# Hertz–Knudsen growth and sublimation rate, with a Ga beam on GaAs

I want the normal growth rate $R$ of a crystal face in terms of the pressure of the vapour that feeds it. The case I carry along is GaAs fed with Ga atoms while arsenic is supplied in excess. The target is

$$R=\alpha\,\Omega\,\frac{p-p_{\rm eq}}{\sqrt{2\pi m kT}} .$$

Afterwards I replace the vapour by the beam of an effusion cell and work out one growth rate.

## Premises and conventions

$R$ is positive for growth and negative for sublimation. The $z$ axis is normal to the face and points from the vapour into the crystal, so an atom with $v_z>0$ is on its way to the surface. $k$ is the Boltzmann constant, $m$ the mass of a Ga atom, $p$ the partial pressure of Ga, and $\Omega$ the crystal volume per GaAs formula unit.

1. The Ga vapour is an ideal gas of single atoms at the crystal temperature $T$. The atoms travelling towards the face have the Maxwell velocity distribution, also while the crystal grows or sublimes. I count their arrivals on a face at rest.
2. The arsenic supply fixes the arsenic chemical potential $\mu_{\rm As}$ at the surface. Each Ga atom that is built in is joined by one As atom, and each Ga atom that leaves the crystal is accompanied by the loss of one As atom.
3. At fixed $T$ and $\mu_{\rm As}$, the state of the surface does not depend on $p$. The probability of capturing an arriving Ga atom and the rate of emitting Ga atoms are therefore both independent of $p$.
4. At fixed $T$ and $\mu_{\rm As}$ there is a Ga pressure $p_{\rm eq}$ at which vapour and crystal are in equilibrium.

By "captured" I mean built into the crystal. An atom that bounces off, or that rests on the surface for a while and leaves again without being built in, counts neither as captured nor as emitted.

## Step 1: the impingement flux

Let $n$ be the number density of Ga atoms. The distribution of the normal velocity component is

$$f(v_z)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_z^2/2kT}.$$

In a time $dt$, the atoms with normal velocity $v_z>0$ that reach unit area are those within a distance $v_z\,dt$ of it. Their number is $n f(v_z)\,dv_z\,v_z\,dt$. The flux is the sum over all $v_z>0$:

$$J=n\int_0^\infty v_z f(v_z)\,dv_z .$$

I substitute $x=mv_z^2/2kT$, so that $v_z\,dv_z=(kT/m)\,dx$:

$$J=n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}\int_0^\infty e^{-x}dx=n\sqrt{\frac{kT}{2\pi m}} .$$

The ideal gas law gives $n=p/kT$, and hence

$$J(p)=\frac{p}{\sqrt{2\pi m kT}} .$$

The mean speed $\bar v=\sqrt{8kT/\pi m}$ puts the same flux in the form $J=n\bar v/4$, which I need for the effusion cell.

## Step 2: the capture coefficient

Let $s(\mathbf v)$ be the probability that an atom arriving with velocity $\mathbf v$ is captured. The captured share of the whole flux is the average of $s$ over arriving atoms. Since fast atoms arrive more often, the weight is $v_z$ times the Maxwell distribution $F(\mathbf v)$ of the full velocity:

$$\alpha=\frac{\int_{v_z>0}s(\mathbf v)\,v_z F(\mathbf v)\,d^3v}{\int_{v_z>0}v_z F(\mathbf v)\,d^3v}.$$

The captured flux is then $\alpha J(p)$. Because $s$ is a probability, $0\le s\le 1$, and an average of such numbers obeys $0\le\alpha\le1$. By premise 3, $\alpha$ does not depend on $p$.

To see what $\alpha$ can contain, I take a model surface that captures an atom if its normal kinetic energy exceeds a barrier $E_b$ and rejects it otherwise. With the same substitution as in step 1,

$$\alpha=\frac{\int_{E_b/kT}^\infty e^{-x}dx}{\int_0^\infty e^{-x}dx}=e^{-E_b/kT}.$$

In this model $\alpha$ depends on the temperature of the arriving gas. I return to this when the gas is replaced by a beam from a hotter source.

## Step 3: emission from detailed balance

Let $E$ be the number of Ga atoms emitted by the crystal per unit area and time. I do not need a microscopic model for it. At $p=p_{\rm eq}$ the crystal and its vapour are in equilibrium, and detailed balance requires captures to be as frequent as the reverse events, the emissions:

$$E=\alpha J(p_{\rm eq})=\frac{\alpha\,p_{\rm eq}}{\sqrt{2\pi m kT}} .$$

This equation was obtained at one pressure. Premise 3 carries it to the others: the emission rate is set by $T$ and the surface state, neither of which changes when I change $p$. So the crystal emits at this rate under any Ga pressure, including none.

The same $\alpha$ stands in the capture and in the emission. A surface that captures poorly also emits slowly. If it did not, the two rates could not cancel at $p_{\rm eq}$, whose value is fixed by thermodynamics and not by kinetics.

## Step 4: the growth rate

The net number of Ga atoms gained per unit area and time is

$$j=\alpha J(p)-E=\alpha\,\frac{p-p_{\rm eq}}{\sqrt{2\pi m kT}} .$$

By premise 2, each net Ga atom adds one formula unit and thus the volume $\Omega$. Volume added per unit area is thickness, so $R=\Omega j$:

$$\boxed{R=\alpha\,\Omega\,\frac{p-p_{\rm eq}}{\sqrt{2\pi m kT}}}$$

Three consequences follow directly.

- **Sign.** The face grows for $p>p_{\rm eq}$, stands still at $p=p_{\rm eq}$, and sublimes for $p<p_{\rm eq}$.
- **Kinetic bound.** Since $\alpha\le1$, the magnitude of the rate obeys
$$|R|\le\Omega\,\frac{|p-p_{\rm eq}|}{\sqrt{2\pi m kT}},$$
with equality at $\alpha=1$. The bound holds for growth and for sublimation alike.
- **Sublimation without Ga vapour.** At $p=0$ the rate is $R=-\alpha\Omega p_{\rm eq}/\sqrt{2\pi m kT}$. As $p$ cannot be negative, this is the fastest sublimation at the given $T$, $\mu_{\rm As}$ and $\alpha$.

## Step 5: small supersaturation

The driving force per formula unit is the drop in chemical potential when one Ga atom from the vapour and one As atom from the supply enter the crystal:

$$\Delta\mu=\mu_{\rm Ga}(T,p)+\mu_{\rm As}-\mu_{\rm GaAs}.$$

For the ideal vapour, $\mu_{\rm Ga}(T,p)=\mu^\circ(T)+kT\ln(p/p^\circ)$, where $p^\circ$ is a reference pressure. I take $\mu_{\rm GaAs}$ as independent of the vapour pressure, and $\mu_{\rm As}$ is fixed by premise 2. At $p_{\rm eq}$ the driving force vanishes. Subtracting that condition leaves

$$\Delta\mu=kT\ln\frac{p}{p_{\rm eq}},\qquad \sigma\equiv\frac{\Delta\mu}{kT}=\ln\frac{p}{p_{\rm eq}} .$$

Hence $p-p_{\rm eq}=p_{\rm eq}(e^\sigma-1)$, and the boxed result becomes

$$R=\frac{\alpha\,\Omega\,p_{\rm eq}}{\sqrt{2\pi m kT}}\,(e^\sigma-1).$$

For $|\sigma|\ll1$ I expand $e^\sigma-1=\sigma+\sigma^2/2+\dots$ and keep the first term:

$$R\to R_{\rm lin}=\frac{\alpha\,\Omega\,p_{\rm eq}}{\sqrt{2\pi m kT}}\;\sigma .$$

The ratio of the two expressions shows how the linear law departs from the full one:

$$\frac{R_{\rm lin}}{R}=\frac{\sigma}{e^\sigma-1}=1-\frac{\sigma}{2}+O(\sigma^2).$$

Since $e^\sigma-1\ge\sigma$ for either sign of $\sigma$, the linear law underestimates growth and overestimates the speed of sublimation. In the pressure difference $p-p_{\rm eq}$ the rate is linear at any supersaturation covered by the premises. The curvature comes from the logarithm that connects pressure and chemical potential.

The full rate and the linear law touch at $\sigma=0$ and part on both sides: growth climbs ever more steeply above the straight line, while sublimation levels off towards its limit at $p=0$, which the straight line crosses. Both rates are plotted against $\sigma$ at fixed $T$, $\mu_{\rm As}$ and $\alpha$, in units of $\alpha\Omega p_{\rm eq}/\sqrt{2\pi m kT}$.

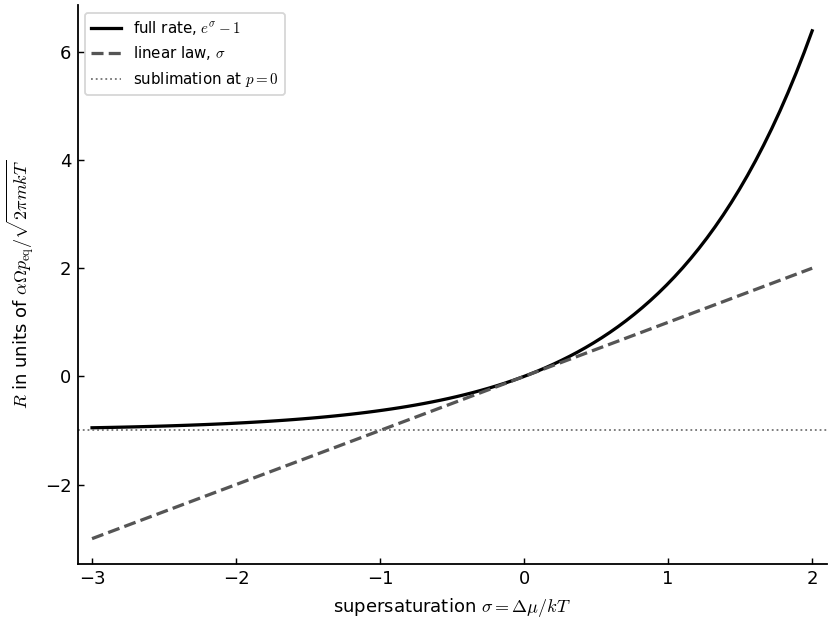

## Step 6: a beam in place of the vapour

In molecular beam epitaxy the Ga atoms come from a cell at temperature $T_c$, while the wafer is at $T_s$. Premise 1 no longer describes the arriving atoms, but the emission term survives, because it belongs to the wafer. I write $J_b$ for the beam flux on the wafer and $\alpha_b$ for the captured share of the beam. Atoms that leave the wafer are taken not to return. Then

$$R=\Omega\,(\alpha_b J_b-\alpha J_{\rm eq}),\qquad J_{\rm eq}=\frac{p_{\rm eq}}{\sqrt{2\pi m kT_s}},$$

where $\alpha$ and $p_{\rm eq}$ refer to $T_s$.

The two coefficients can differ. Atoms that pass an orifice in a given direction have a speed distribution proportional to $v^3e^{-mv^2/2kT_c}$: two powers of $v$ come from the velocity-space volume and one from the rate of passage. For the barrier model of step 2 and a beam at normal incidence, $x=mv^2/2kT_c$ turns $v^3dv$ into a multiple of $x\,dx$, and

$$\alpha_b=\frac{\int_{x_c}^\infty x e^{-x}dx}{\int_0^\infty x e^{-x}dx}=(1+x_c)\,e^{-x_c},\qquad x_c=\frac{E_b}{kT_c}.$$

For $E_b>0$ and $T_c>T_s$ this is larger than $\alpha=e^{-E_b/kT_s}$.

If $s$ does not depend on velocity, then $\alpha_b=\alpha$ and

$$R=\alpha\,\Omega\,(J_b-J_{\rm eq}).$$

This is the boxed formula with the equivalent pressure $p_b=J_b\sqrt{2\pi m kT_s}$ in place of $p$. The case $\alpha=1$ meets the condition by itself: an average of probabilities equals 1 if $s=1$ for all arriving velocities, apart from a set of zero weight.

## Step 7: the flux delivered by the cell

The cell holds a Ga melt of surface area $A_m$ and has a thin circular orifice of radius $a$ and area $A_o=\pi a^2$. I take the vapour inside as uniform, with a Maxwell distribution at $T_c$ and pressure $p_c$. The walls return as many atoms as they receive, no atoms enter from outside, and atoms cross the orifice and fly to the wafer without collisions.

**Pressure in the cell.** Steps 1 to 4 apply to the melt without the arsenic. With its capture coefficient $\alpha_m$ and equilibrium pressure $p_m$ at $T_c$, its net loss must supply the outflow:

$$\alpha_m A_m\frac{p_m-p_c}{\sqrt{2\pi m kT_c}}=A_o\frac{p_c}{\sqrt{2\pi m kT_c}}
\quad\Rightarrow\quad
p_c=\frac{p_m}{1+A_o/(\alpha_m A_m)} .$$

The pressure in the cell is below equilibrium, as net evaporation demands.

**Direction of the outflow.** Inside the cell, the fraction $d\omega/4\pi$ of the atoms moves into the solid angle $d\omega$. Seen from a direction at angle $\theta$ to the orifice normal, unit area of the orifice has the projected area $\cos\theta$. The outflow into $d\omega$ per unit area is therefore $n\bar v\cos\theta\,d\omega/4\pi$. With $J_o=n\bar v/4=p_c/\sqrt{2\pi m kT_c}$ it equals $J_o\cos\theta\,d\omega/\pi$. Over the half-space the integral of $\cos\theta\,d\omega$ is $\pi$, so the total is $J_o$, as it must be.

**Flux at the wafer centre.** The wafer faces the orifice at a distance $L$, with its centre on the orifice axis. A ring of the orifice of radius $r$ and width $dr$ lies at the distance $d=\sqrt{L^2+r^2}$ from that centre. Both the emission angle and the angle of incidence have the cosine $L/d$, and unit area of the wafer subtends the solid angle $(L/d)/d^2$. Summing over rings,

$$J_b=\int_0^a\frac{J_o}{\pi}\,\frac{L^2}{(L^2+r^2)^2}\,2\pi r\,dr
=J_o L^2\left[\frac{1}{L^2}-\frac{1}{L^2+a^2}\right]
=J_o\,\frac{a^2}{L^2+a^2}.$$

## Numerical illustration: a Ga cell and a GaAs wafer

I set up a model cell and wafer with these inputs.

| Quantity | Value | Status |
|---|---|---|
| Mass $m$ of a Ga atom | 69.723 amu | given |
| Cell temperature $T_c$ | 1250 K | given |
| Wafer temperature $T_s$ | 900 K | given |
| Orifice radius $a$ | 5 mm | given |
| Melt radius | 15 mm | given |
| Distance $L$ | 100 mm | given |
| Ga pressure $p_m$ over the melt at $T_c$ | 0.3 Pa | assumed |
| Ga pressure $p_{\rm eq}$ over the wafer at $T_s$ and the fixed $\mu_{\rm As}$ | 10⁻⁵ Pa | assumed |
| Volume $\Omega$ per formula unit | 0.045 nm³ | assumed |
| Capture coefficients $\alpha$ and $\alpha_m$ | 1 and 1 | assumed |

The orifice drain lowers the cell pressure from $p_m$ to $p_c=$ 0.270 Pa. The flux through the orifice is $J_o=$ 2.41 × 10¹⁷ cm⁻² s⁻¹, and the wafer centre receives

$J_b=$ 6.01 × 10¹⁴ cm⁻² s⁻¹.

The wafer emits $J_{\rm eq}=$ 1.05 × 10¹³ cm⁻² s⁻¹, which is 1.8 percent of the arriving flux. The growth rate at the wafer centre is then

$R=\alpha\Omega(J_b-J_{\rm eq})=$ **0.266 nm/s**,

or 956 nm in 3600 s. For velocity-independent capture, this is the upper bound on the growth rate at the stated beam flux and $p_{\rm eq}$, because $\alpha$ is at its limit.

The equivalent pressure of the beam is $p_b=$ 5.71 × 10⁻⁴ Pa, so that $\ln(p_b/p_{\rm eq})=$ 4.05. With this number as $\sigma$, the linear law would give a fraction 0.072 of the rate, less than a tenth. The model wafer grows far outside the linear range, and the full difference of fluxes is needed.

If I block the Ga beam and keep $T_s$ and $\mu_{\rm As}$ as they are, the emission term remains alone. The wafer then sublimes at 0.00473 nm/s and loses 17.0 nm in 3600 s. These rates belong to the model with its assumed pressures, volume and capture coefficients.